# The des Cloizeaux Hermitian effective Hamiltonian

## Problem

A Hermitian Hamiltonian $H$ acts in a space spanned by $N$ orthonormal configurations. The first $d$ of them span the model space. From $d$ chosen eigenvectors of $H$, construct the wave operator $\Omega$ and the Bloch effective Hamiltonian $H_B$. With $M=\Omega^\dagger\Omega$, show that

$$H_{dC}=M^{1/2}H_BM^{-1/2}=M^{-1/2}\,\Omega^\dagger H\,\Omega\,M^{-1/2}$$

is Hermitian and has the chosen energies as its eigenvalues. Show that its eigenvectors are the symmetrically orthonormalised projections of the chosen eigenvectors, and that no other orthonormal set in the model space is as close to these projections in the least-squares sense. Apply the result to a model of valence and Rydberg mixing in the V state of ethylene. **[25 marks]**

## Premises and conventions

1. The dimension $N$ is finite, and $d<N$. A dagger denotes the conjugate transpose, and $1$ also denotes a unit matrix.
2. The chosen (target) eigenvectors are orthonormal. They form the columns of an $N\times d$ matrix $\Psi$, so that
$$H\Psi=\Psi E,\qquad \Psi^\dagger\Psi=1,\qquad E=\mathrm{diag}(E_1,\dots,E_d).$$
3. The rows of $\Psi$ are divided into a model block $C$ ($d\times d$) and an outer block $D$:
$$\Psi=\begin{pmatrix}C\\D\end{pmatrix}.$$
Column $k$ of $C$ is the projection $\varphi_k$ of target state $k$ onto the model space.
4. The projections are linearly independent, so $C^{-1}$ exists. Their overlap matrix is $S=C^\dagger C$, which is therefore positive definite.
5. The square root of a positive definite matrix means its positive definite square root.

## Solution

### (a) Wave operator and Bloch Hamiltonian [4 marks]

The wave operator has to turn each projection back into its target state, $\Omega C=\Psi$. Since $C$ is invertible,

$$\Omega=\Psi C^{-1}=\begin{pmatrix}1\\X\end{pmatrix},\qquad X=DC^{-1}.$$

The upper block is the unit matrix, which is intermediate normalisation. Applying $H$ gives

$$H\Omega=H\Psi C^{-1}=\Psi EC^{-1}=\Omega\,CEC^{-1}.$$

With the definition $H_B=CEC^{-1}$ this reads

$$H\Omega=\Omega H_B. \tag{1}$$

Because the upper block of $\Omega$ is $1$, the upper block of (1) states that $H_B$ equals the upper block of $H\Omega$. From the definition, $H_BC=CE$: the eigenvalues of $H_B$ are the target energies, and its eigenvectors are the projections $\varphi_k$.

### (b) The metric $M$ [3 marks]

The block form of $\Omega$ gives

$$M=\Omega^\dagger\Omega=1+X^\dagger X.$$

For any model vector $y$, $y^\dagger My=|y|^2+|Xy|^2\ge|y|^2$. Hence $M$ is positive definite, and $M^{1/2}$ and $M^{-1/2}$ exist and are Hermitian. Inserting $\Omega=\Psi C^{-1}$ instead gives

$$M=(C^{-1})^\dagger\,\Psi^\dagger\Psi\,C^{-1}=(C^{-1})^\dagger C^{-1}=(CC^\dagger)^{-1}. \tag{2}$$

### (c) Equality of the two forms, and Hermiticity [4 marks]

Multiply (1) from the left by $\Omega^\dagger$:

$$\Omega^\dagger H\Omega=MH_B. \tag{3}$$

Multiply (3) by $M^{-1/2}$ on both sides:

$$M^{-1/2}\Omega^\dagger H\Omega M^{-1/2}=M^{-1/2}MH_BM^{-1/2}=M^{1/2}H_BM^{-1/2}=H_{dC}.$$

The first expression equals its own conjugate transpose, because $H$ and $M^{-1/2}$ are Hermitian. Hence $H_{dC}^\dagger=H_{dC}$. The last form is a similarity transformation of $H_B$, so the eigenvalues are still $E_1,\dots,E_d$.

Equation (3) also shows when $H_B$ itself is Hermitian. Its left side is Hermitian, so $MH_B=H_B^\dagger M$. If $H_B^\dagger=H_B$, then $M$ and $H_B$ commute. Conversely, if they commute, then $H_BM=H_B^\dagger M$, and multiplication by $M^{-1}$ gives $H_B=H_B^\dagger$.

### (d) Eigenvectors [5 marks]

Define $U=M^{1/2}C$. Then

$$H_{dC}U=M^{1/2}H_BC=M^{1/2}CE=UE,$$

so the columns of $U$ are eigenvectors of $H_{dC}$. By (2),

$$U^\dagger U=C^\dagger MC=C^\dagger(C^\dagger)^{-1}C^{-1}C=1,$$

so they are orthonormal.

It remains to express $U$ through $S$. Since $CC^\dagger=CSC^{-1}$, the matrices $CC^\dagger$ and $S$ have the same eigenvalues $\lambda_j>0$. Choose a polynomial $p$ with $p(\lambda_j)=\lambda_j^{-1/2}$ at each distinct eigenvalue. Both matrices are Hermitian and hence diagonalisable, so

$$p(S)=S^{-1/2},\qquad p(CC^\dagger)=(CC^\dagger)^{-1/2}=M^{1/2}.$$

For each power, $C(C^\dagger C)^n=(CC^\dagger)^nC$, and therefore $C\,p(S)=p(CC^\dagger)\,C$. This is

$$\boxed{U=M^{1/2}C=CS^{-1/2}} \tag{4}$$

which is the symmetric orthonormalisation of the projections. If target energies coincide, (4) gives one orthonormal choice of eigenvectors within the degenerate space.

### (e) Least-squares property [4 marks]

Let the columns $v_k$ of a unitary $d\times d$ matrix $V$ be any orthonormal set in the model space. Its squared distance from the projections is

$$f(V)=\sum_k|v_k-\varphi_k|^2=d+\mathrm{tr}\,S-2\,\mathrm{Re}\,\mathrm{tr}(V^\dagger C).$$

By (4), $C=US^{1/2}$. Put $W=V^\dagger U$, which is unitary, and take the trace in the orthonormal eigenbasis of $S^{1/2}$, whose eigenvalues are $\sigma_j=\lambda_j^{1/2}>0$:

$$\mathrm{Re}\,\mathrm{tr}(V^\dagger C)=\sum_j\sigma_j\,\mathrm{Re}\,W_{jj}\le\sum_j\sigma_j.$$

The inequality holds because the rows of a unitary matrix have unit length, so $|W_{jj}|\le1$. Equality requires $W_{jj}=1$ for every $j$. The other elements of each row then vanish, so $W=1$ and $V=U$. The minimum is thus reached at $U$ alone, and with $\mathrm{tr}\,S=\sum_j\sigma_j^2$ it is

$$f_{\min}=\sum_j(1-\sigma_j)^2. \tag{5}$$

### (f) Valence and Rydberg mixing in a model of the V state [5 marks]

**Model.** Three real orthonormal singlet configurations of the same spatial symmetry are used: a valence $\pi\to\pi^*$ configuration $V$, a Rydberg $\pi\to d\pi$ configuration $R$, and one outer configuration $Q$ with an additional $\sigma$ excitation. $V$ and $R$ span the model space. In the order $V,R,Q$,

$$H=\begin{pmatrix}a_V&b&g_V\\b&a_R&g_R\\g_V&g_R&a_Q\end{pmatrix}.$$

All elements are assumed parameters, with energies measured from a common zero: $a_V=$ 10.0 eV, $a_R=$ 9.0 eV, $a_Q=$ 14.0 eV, $b=$ 0.5 eV, $g_V=$ 2.0 eV and $g_R=$ 0.4 eV. The targets are the two lowest eigenvectors, $k=1,2$.

**Target states.** The energies are the two lowest roots of $\det(H-E)=0$. Both lie below $a_Q$. Write the components of an eigenvector as $c_V,c_R,c_Q$. The third row of $Hc=E_kc$ gives

$$c_Q=\frac{g_Vc_V+g_Rc_R}{E_k-a_Q}.$$

Inserting this in the first row gives

$$\left(a_V-E_k+\frac{g_V^2}{E_k-a_Q}\right)c_V+\left(b+\frac{g_Vg_R}{E_k-a_Q}\right)c_R=0.$$

The second bracket is positive for both roots. Thus $c_V=0$ would make the whole vector vanish, and one may divide by $c_V$:

$$r_k=\frac{c_R}{c_V}=-\frac{a_V-E_k+g_V^2/(E_k-a_Q)}{b+g_Vg_R/(E_k-a_Q)},\qquad q_k=\frac{c_Q}{c_V}=\frac{g_V+g_Rr_k}{E_k-a_Q}.$$

With $c_V>0$, normalisation gives $c_V=n_k=(1+r_k^2+q_k^2)^{-1/2}$, and the projection is $\varphi_k=n_k(1,r_k)^T$.

| | $k=1$ | $k=2$ |
|---|---|---|
| $E_k$ / eV | 8.732 | 9.386 |
| $r_k$ | -1.463 | 0.776 |
| $q_k$ | -0.269 | -0.501 |
| $\lvert\varphi_k\rvert^2$ | 0.978 | 0.865 |

The two ratios $r_k$ differ, so $C$ is invertible. The projections overlap by $S_{12}=$ -0.055, so they are not orthogonal.

**Wave operator and Bloch Hamiltonian.** Here $X=(x_V,x_R)$ is a single row. The condition $\Omega\varphi_k=\Psi_k$ requires $x_V+x_Rr_k=q_k$ for both states, hence

$$x_R=\frac{q_1-q_2}{r_1-r_2},\qquad x_V=q_1-r_1x_R.$$

The values are $x_V=$ -0.420 and $x_R=$ -0.104. The upper block of $H\Omega$ is

$$H_B=\begin{pmatrix}a_V+g_Vx_V&b+g_Vx_R\\b+g_Rx_V&a_R+g_Rx_R\end{pmatrix}.$$

**Hermitian form.** Let $\xi=x_V^2+x_R^2$. The matrix $M=1+X^\dagger X$ has eigenvalue $1+\xi$ along $X^\dagger$ and eigenvalue $1$ perpendicular to it. Therefore

$$M^{\pm1/2}=1+\frac{(1+\xi)^{\pm1/2}-1}{\xi}\,X^\dagger X.$$

Then $H_{dC}=M^{1/2}H_BM^{-1/2}$ gives the following elements.

| Element / eV | $H_B$ | $H_{dC}$ |
|---|---|---|
| $VV$ | 9.159 | 9.160 |
| $VR$ | 0.293 | 0.311 |
| $RV$ | 0.332 | 0.311 |
| $RR$ | 8.959 | 8.958 |

The off-diagonal elements of $H_B$ differ, while those of $H_{dC}$ agree. Both matrices have the eigenvalues $E_1$ and $E_2$.

**Composition of the V state.** The columns of $U=M^{1/2}C$ are the orthonormal eigenvectors. The second has valence weight $U_{V2}^2=$ 0.654 and Rydberg weight $U_{R2}^2=$ 0.346. Since its valence weight exceeds one half, the upper target state is identified as the V state of the model.

For comparison, omit $Q$. The upper root of the remaining $2\times2$ block is

$$\mu=\frac{a_V+a_R}{2}+\sqrt{\left(\frac{a_V-a_R}{2}\right)^2+b^2},$$

and its first row, $(a_V-\mu)c_V+bc_R=0$, gives the Rydberg weight

$$\frac{(\mu-a_V)^2}{b^2+(\mu-a_V)^2},$$

which equals 0.146. In this model, coupling to the outer configuration more than doubles the Rydberg weight of the V state.

The plot below shows the valence and Rydberg weights of the upper target state against $g_V$, with $a_V=$ 10.0 eV, $a_R=$ 9.0 eV, $a_Q=$ 14.0 eV, $b=$ 0.5 eV and $g_R=$ 0.4 eV held fixed. Towards strong coupling the Rydberg weight rises far above its value without $Q$. Beyond the crossing of the two curves it exceeds one half, and the upper target state can no longer be identified as the V state.

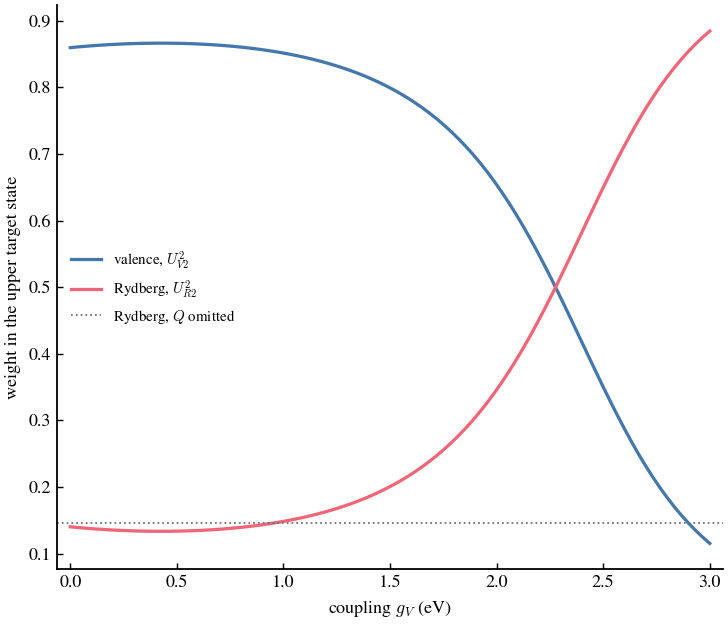

**Distance from the projections.** By (2), the eigenvalues of $CC^\dagger=M^{-1}$, and hence of $S$, are $1$ and $1/(1+\xi)$. Equation (5) becomes

$$f_{\min}=\left(1-\frac{1}{\sqrt{1+\xi}}\right)^2,$$

with the value 0.00677. No orthonormal pair in the model space has a smaller summed squared distance from the two projections.